# Adjoint sensitivity of a loaded divider: limits and scaling

## One extra solve

Let $A x=b$ with $A$ invertible, output $\phi=c^Tx$, and $b$, $c$ independent of the conductances. A conductance $g$ between nodes $i$ and $j$ enters as

$$\partial A/\partial g=(e_i-e_j)(e_i-e_j)^T .$$

Differentiating $Ax=b$ gives $\partial x/\partial g=-A^{-1}(\partial A/\partial g)x$. With $A^Tz=c$,

$$\frac{\partial\phi}{\partial g}=-(z_i-z_j)(x_i-x_j).$$

The vector $z$ does not depend on which conductance is varied, so one additional solve serves them all. Ground has $x_0=z_0=0$.

## Divider

An ideal source $V_s$ holds node 1. $G_1$ joins node 1 to the midpoint, node 2; $G_2$ and the load $G_L$ join node 2 to ground. The third unknown is the current from node 1 into the source:

$$A=\begin{pmatrix}G_1&-G_1&1\\-G_1&\Sigma&0\\1&0&0\end{pmatrix},\quad b=\begin{pmatrix}0\\0\\V_s\end{pmatrix},\quad c=\begin{pmatrix}0\\1\\0\end{pmatrix},$$

where $\Sigma=G_1+G_2+G_L$. Hence $V=x_2=G_1V_s/\Sigma$, $z_1=0$, $z_2=1/\Sigma$. Writing $D_k=\partial V/\partial G_k$,

$$D_1=\frac{(G_2+G_L)V_s}{\Sigma^2},\qquad D_2=D_L=-\frac{G_1V_s}{\Sigma^2}.$$

## Dimensional analysis

Five quantities ($V,V_s,G_1,G_2,G_L$) and two independent dimensions (voltage, conductance) leave three groups:

$$\frac{V}{V_s}=\frac{1}{1+G_2/G_1+G_L/G_1}.$$

- $V$ and every $D_k$ are proportional to $V_s$: no crossover in $V_s$.
- Scaling all conductances by $s$ leaves $V$ fixed and multiplies $D_k$ by $1/s$.
- Therefore $\sum_k G_kD_k=0$.

## Small and large conductances

Vary one $G_k$, holding the others fixed. Let $C_k=\Sigma-G_k$ and $r_k=G_k/C_k$. Define $P_1=V_s$, $P_2=G_1V_s/C_2$, $P_L=G_1V_s/C_L$; each $P_k$ is independent of $G_k$.

| Varied | $V/P_k$ | $r_k\ll1$ | $r_k\gg1$ |
|---|---|---|---|
| $G_1$ | $r/(1+r)$ | $r-r^2$ | $1-1/r$ |
| $G_2$, $G_L$ | $1/(1+r)$ | $1-r$ | $1/r-1/r^2$ |

The sensitivities share one form, with plus for $G_1$ and minus for $G_2$, $G_L$:

$$D_k=\pm\frac{P_k}{C_k}\frac{1}{(1+r_k)^2}\to\pm\frac{P_k}{C_k}\begin{cases}1-2r_k,&r_k\ll1\\ r_k^{-2}-2r_k^{-3},&r_k\gg1\end{cases}$$

Leading asymptotes of $V$ and of $D_k$ both meet at $r_k=1$, so the crossover is $G_k=C_k$. There $|G_kD_k|=P_kr_k/(1+r_k)^2$ peaks at $P_k/4$, since its derivative in $r_k$ is $P_k(1-r_k)/(1+r_k)^3$.

At what conductance does a given small relative change move the midpoint voltage most? The curves show $|G_kD_k|$ as each conductance is varied in turn, with $V_s=$ 1.2 V and the other two conductances held at their values among $G_1=$ 0.1 mS, $G_2=$ 0.1 mS and $G_L=$ 0.01 mS. Each curve peaks at its own crossover $G_k=C_k$, at 300 mV for $G_1$, 273 mV for $G_2$ and 150 mV for $G_L$, and falls off on both sides.

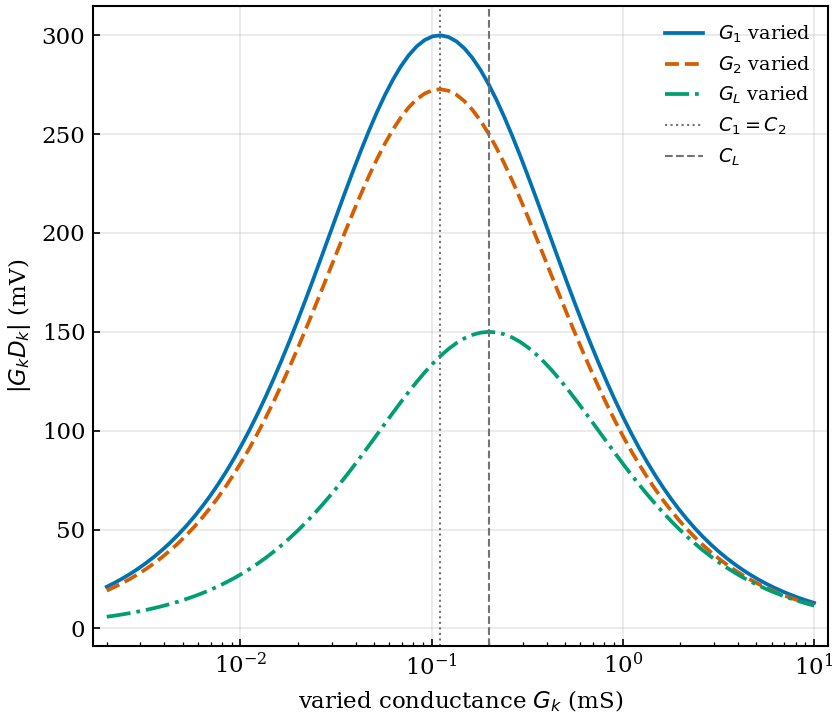

## Numbers

Given: $V_s=$ 1.2 V, $G_1=$ 0.1 mS, $G_2=$ 0.1 mS, $G_L=$ 0.01 mS. The midpoint is at $V=$ 0.571 V.

| $k$ | Crossover $C_k$ (mS) | $r_k$ | $D_k$ (V/mS) | $G_kD_k$ (mV) |
|---|---|---|---|---|
| 1 | 0.110 | 0.909 | 2.99 | 299 |
| 2 | 0.110 | 0.909 | −2.72 | −272 |
| L | 0.200 | 0.0500 | −2.72 | −27.2 |

All three conductances lie below their crossovers. To first order, a 1% rise in $G_L$ shifts $V$ by −0.272 mV.

The light-load estimate $P_L(1-r_L)$ gives 0.570 V. Because $(1-r_L)(1+r_L)=1-r_L^2$, it is low by the fraction $r_L^2$ of $V$, here 0.250%.